**"For small bit-line bias."** A selected cell of gain $\beta$ and overdrive $V$, in series with $R_s=(N-1)r+R_c$, gives

$$I_0=\frac{\beta VV_b}{1+\beta VR_s},\qquad g_0=\frac{dI_0}{dV}=\frac{\beta V_b}{(1+\beta VR_s)^2}.$$

The small bias enters when each cell is replaced by a resistor. Let every cell have gain $\beta$ and a threshold independent of channel potential. Measure overdrives $G$ from the grounded source line: $G=V$ for the selected cell, $G=U$ for pass cells. With $0<V_b<V,U$, a cell between channel potentials $\phi_s$ and $\phi_d$ carries

$$I=\beta\left[G(\phi_d-\phi_s)-\tfrac12(\phi_d^2-\phi_s^2)\right].$$

Dropping the squares gives $r=1/(\beta U)$ and $\rho=1/(\beta V)$. The squares are now kept.

**"Add the drops."** Put $m$ pass cells on the source side of the selected cell, $n=N-1-m$ on the other side, and $R_c$ at the bit line. Define $A=mr$, $B=A+\rho$, $C=B+nr$ and $R=C+R_c=\rho+R_s$. Divide each cell equation by $\beta G$ and sum. The squares telescope within each pass group. Inserting the lowest-order potentials $IA$, $IB$, $IC$ at the group boundaries gives

$$V_b=RI+QI^2+O(I^3),\qquad Q=\frac12\left[\frac{A^2+C^2-B^2}{U}+\frac{B^2-A^2}{V}\right].$$

Inversion yields $I=V_b/R-QV_b^2/R^3+O(V_b^3)$.

**"Differentiate."** $Q$ depends on $V$ both explicitly and through $\rho$. At fixed $V_b$ and $U$, $d\rho/dV=-\rho/V$, so

$$\frac{dQ}{dV}=-\frac{\rho}{V}\left[\frac{nr}{U}+\frac{A+B+\tfrac12\rho}{V}\right].$$

Since $g_0=V_b\rho/(VR^2)$, the corrected transconductance is

$$g=g_0\left[1+\kappa V_b+O(V_b^2)\right],$$

$$\kappa=\frac1R\left[\frac{nr}{U}+\frac{A+B+\tfrac12\rho}{V}\right]-\frac{3Q}{R^2}.$$

For a lone cell, $R=\rho$ and $Q=\frac12\frac{\rho^2}{V}$, so $\kappa=0$: its current has a quadratic term in $V_b$, but that term does not depend on $V$.

**"Raise the pass bias by 1 V."** Take a model string with $N=$ 64, $m=$ 32 and $V_b=$ 0.2 V. The assumed parameters are $\beta=$ 2 µA/V$^2$, $V=$ 1 V, $R_c=$ 10⁵ Ω and an initial $U=$ 4 V. Hold $V$ fixed while $U$ rises.

| $U$ (V) | $g_0$ (nA/V) | $\kappa V_b$ (%) | Unexpanded $g/g_0-1$ (%) |
|---|---|---|---|
| 4 | 1.39 | 14.3 | 16.2 |
| 5 | 2.10 | 15.0 | 17.0 |

The last column solves the cell equations with their squares intact, in the form $(G-\phi_d)^2=(G-\phi_s)^2-2I/\beta$, and differentiates the solution at fixed $V_b$.

The higher pass bias multiplies $g_0$ by 1.51, yet the relative correction grows slightly. Raising $U$ from 4 V to 5 V therefore does not restore the small-bias formula in this string.

Raising the pass bias is continued to larger $U$ in the figure, which plots the first-order and unexpanded corrections to $g_0$ with $N=$ 64, $m=$ 32, $V_b=$ 0.2 V, $V=$ 1 V, $\beta=$ 2 µA/V$^2$ and $R_c=$ 10⁵ Ω held fixed. Both corrections stay well above zero over the whole range, and the unexpanded one remains the larger.

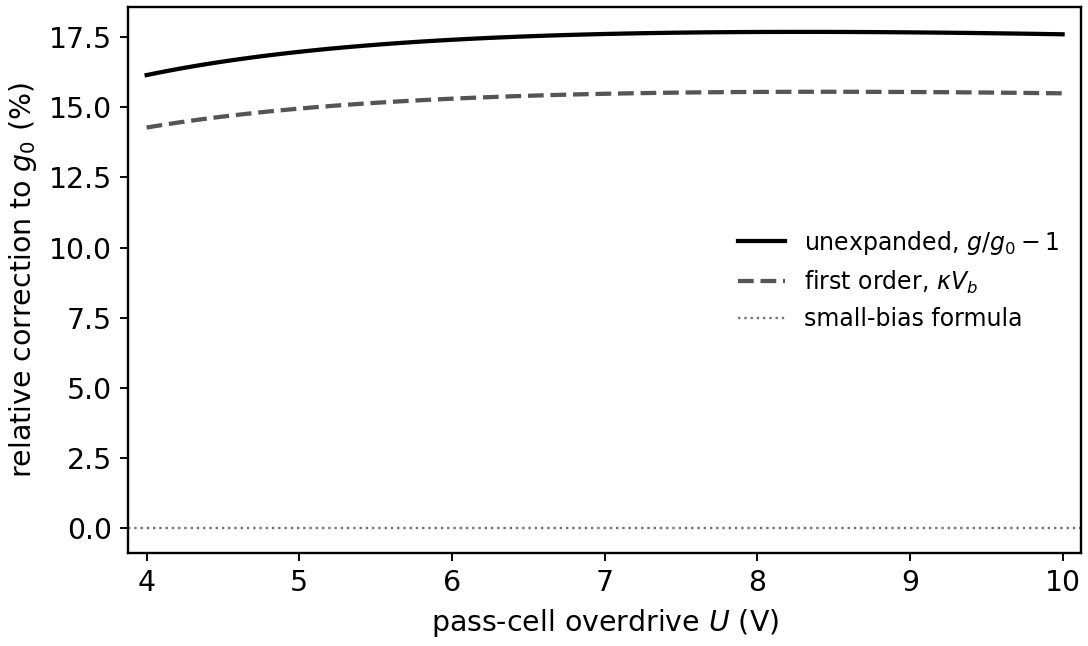

**"Less current, more slope?"** Both hold. At the raised pass bias, the first correction lowers the current by 2.52 % and raises the transconductance by 15.0 %. The missing current $QV_b^2/R^3$ shrinks as $V$ increases, and its decrease adds to the slope.